## Confinement of an ion that captures electrons

**Conventions and premises.** A uniform, constant field $B>0$ points along $+z$, and there is no electric field. The axis is the field line $x=y=0$. An ion of charge $qe$, with $e>0$ and integer $q\ge 1$, is born on this axis with transverse momentum of magnitude $p>0$. Its motion is nonrelativistic. In a gas it captures electrons, one or several at a time, so $q$ falls in steps. Each capture is instantaneous and leaves the position and momentum of the ion unchanged. No other collisions act.

The transverse plane is described by complex numbers: $\zeta=x+iy$ for position and $P=p_x+ip_y$ for momentum. The $x$ axis is chosen along the transverse momentum at birth, so that $\zeta=0$ and $P=p$ at the start.

### Problem 1: The orbit between captures

Show that at fixed $q$ the ion moves on a circle in the transverse plane, and find its radius and centre.

**Solution.** The Lorentz force $qe\,\mathbf v\times\mathbf B$ has components $F_x=qeBv_y$ and $F_y=-qeBv_x$. With $\dot\zeta=v_x+iv_y$ this reads

$$\dot P=-i\,qeB\,\dot\zeta .$$

Hence the quantity

$$Z=\zeta-\frac{iP}{qeB}$$

is constant. For an ion of mass $M$, $\dot\zeta=P/M$, so $\dot P=-i(qeB/M)P$. The momentum turns clockwise at constant magnitude $|P|=p$. Therefore

$$|\zeta-Z|=r_q,\qquad r_q=\frac{p}{qeB}.$$

The orbit is a circle of radius $r_q$ about $Z$. The force has no $z$ component, so the motion along the field is uniform and does not affect the distance from the axis.

### Problem 2: What a capture does to the circle

A capture lowers the charge number from $q$ to $q'$, with $1\le q'<q$. Show that the new orbit's disk contains the old one, wherever on the orbit the capture occurs.

**Solution.** Since $\zeta$ and $P$ are unchanged, the centre moves by

$$Z'-Z=-\frac{iP}{eB}\left(\frac1{q'}-\frac1q\right),\qquad |Z'-Z|=r_{q'}-r_q .$$

Let $w$ be any point of the old closed disk, so that $|w-Z|\le r_q$. The triangle inequality gives

$$|w-Z'|\le |w-Z|+|Z-Z'|\le r_q+(r_{q'}-r_q)=r_{q'} .$$

Thus $w$ also lies in the new disk. The phase of $P$, which encodes the place of capture, has dropped out.

### Problem 3: The confinement bound

Show that, until the charge number falls below $q_f\ge1$,

$$|\zeta|\le\frac{2p}{eBq_f},$$

for every sequence of capture positions.

**Solution.** At birth the ion is on the axis, so the first circle passes through $\zeta=0$ and its closed disk contains the axis point. By Problem 2 each later disk contains the one before it. By induction, every disk contains the axis point, which means $|Z|\le r_q$ at each stage.

The ion itself is on the rim of the current disk. Hence

$$|\zeta|\le|\zeta-Z|+|Z|\le 2r_q=\frac{2p}{eBq}.$$

As long as $q\ge q_f$, the right-hand side is at most $2p/(eBq_f)$. This proves the bound.

### Problem 4: Can the factor 2 be lowered?

Let the successive charge numbers be $q_0>q_1>\dots>q_n=q_f$, with radii $r_k=p/(eBq_k)$. Find the final centre in terms of the momentum phases at the captures. Determine when the bound is reached, assuming that the ion completes at least one turn at charge $q_f$.

**Solution.** Write $P=pe^{-i\varphi}$, where $\varphi$ starts at zero and grows continuously through all captures. Let capture $k$ occur at $\varphi=\varphi_k$. The first centre is $-ir_0$, and the shifts from Problem 2 add up to

$$Z_n=-i\left[r_0+\sum_{k=1}^{n}(r_k-r_{k-1})e^{-i\varphi_k}\right].$$

The greatest distance from the axis on the final circle is

$$D=r_n+|Z_n| .$$

All coefficients in the bracket are positive and their sum is $r_n$. Thus $|Z_n|\le r_n$, with equality if and only if every $\varphi_k$ is a multiple of $2\pi$. In that case the first circle returns to the axis at $\varphi_1$. The capture there produces a circle that again passes through the axis, and so on: every capture takes place on the axis. Half a turn after the last capture the ion is at distance $2r_n$. The bound is therefore attained, and the factor 2 cannot be lowered without further premises about the capture positions.

For a single capture the formula becomes

$$D=r_1+\sqrt{r_0^2+(r_1-r_0)^2+2r_0(r_1-r_0)\cos\varphi_1},$$

which shows how the reach depends on the place of capture.

The reach touches the bound $2r_1$ only when the capture comes after a whole number of turns, and it is smallest half a turn away from these points. The curves give $D/r_1$ against $\varphi_1/2\pi$ for a single capture, each at fixed charge numbers $q_0$ and $q_1$. At the half-turns $D$ drops to 1.33 $r_1$ for the capture from 3 to 2, but only to 1.80 $r_1$ for that from 10 to 1.

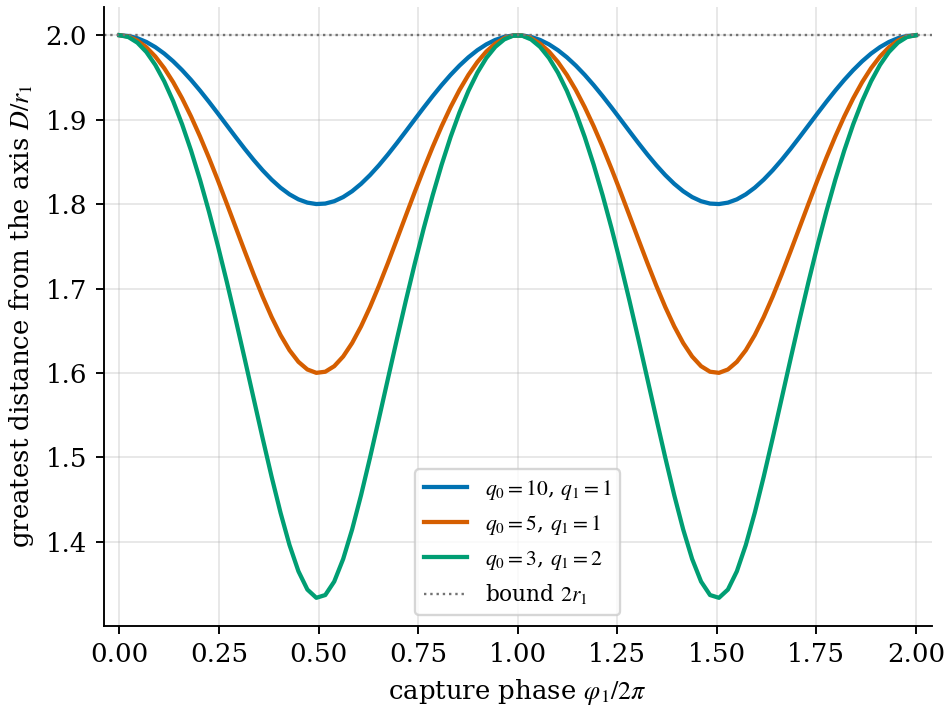

### Problem 5: Captures at random phases

Now suppose that the phases $\varphi_k$, taken modulo $2\pi$, are independent and uniformly distributed. Find the mean square distance of the final centre from the axis, and bound the mean of $D$.

**Solution.** In $|Z_n|^2$ each cross term contains a factor $e^{\pm i\varphi_k}$ whose average vanishes. The squares remain:

$$\langle|Z_n|^2\rangle=r_0^2+\sum_{k=1}^{n}(r_k-r_{k-1})^2 .$$

Since $\langle|Z_n|\rangle\le\sqrt{\langle|Z_n|^2\rangle}$,

$$\langle D\rangle\le r_n+\sqrt{\langle|Z_n|^2\rangle}.$$

For captures of one electron at a time, the step from $q+1$ to $q$ contributes

$$r_q-r_{q+1}=\frac{p}{eB}\,\frac{1}{q(q+1)} .$$

### Problem 6: A gadolinium ion in hydrogen buffer gas

A Gd ion of mass 157.25 amu is born on the axis of a 2 T field with kinetic energy 3 keV and charge 15+. Its direction of flight is unknown. Captures from hydrogen buffer gas lower its charge to 3+, under the premises stated at the start.

(a) How far from the axis can it get?  
(b) What would an estimate with the initial charge give?  
(c) What follows for random capture phases, with one electron captured at a time?  
(d) What happens on further capture?

**Solution.** (a) The transverse momentum is largest when the ion starts perpendicular to the field:

$$p\le p_{\max}=\sqrt{2ME}.$$

This gives $p_{\max}$ = 1.58 × 10⁻²⁰ kg m/s. At charge 3+ the corresponding orbit radius is 16.5 mm, so Problem 3 yields

$$|\zeta|\le\frac{2\sqrt{2ME}}{eBq_f},$$

which equals **33.0 mm**. The value holds for every direction of flight and every set of capture positions. A surface lying entirely farther from the axis than this cannot be struck while the charge is 3+ or higher.

(b) With the initial charge 15+ the same expression gives 6.59 mm, which is too small by the factor $q_0/q_f$ = 5. To bring the bound at 3+ down to this value, the field would have to be raised by the same factor, to 10 T, because the bound varies as $1/(Bq_f)$.

(c) For $p=p_{\max}$, Problem 5 gives a root-mean-square centre distance

$$\sqrt{\langle|Z_n|^2\rangle}=\frac{p_{\max}}{eB}\left[\frac1{q_0^2}+\sum_{q=q_f}^{q_0-1}\frac1{q^2(q+1)^2}\right]^{1/2},$$

equal to 6.34 mm. The mean reach of the final orbit is then at most 22.8 mm. This describes the average over many ions, while the bound in (a) holds for each one.

(d) One more capture, to charge 2+, raises the bound to 49.4 mm. If the ion is neutralised, the magnetic force vanishes and it continues in a straight line. With nonzero transverse momentum its distance from the axis then grows without limit, so the confinement bound requires $q_f\ge1$.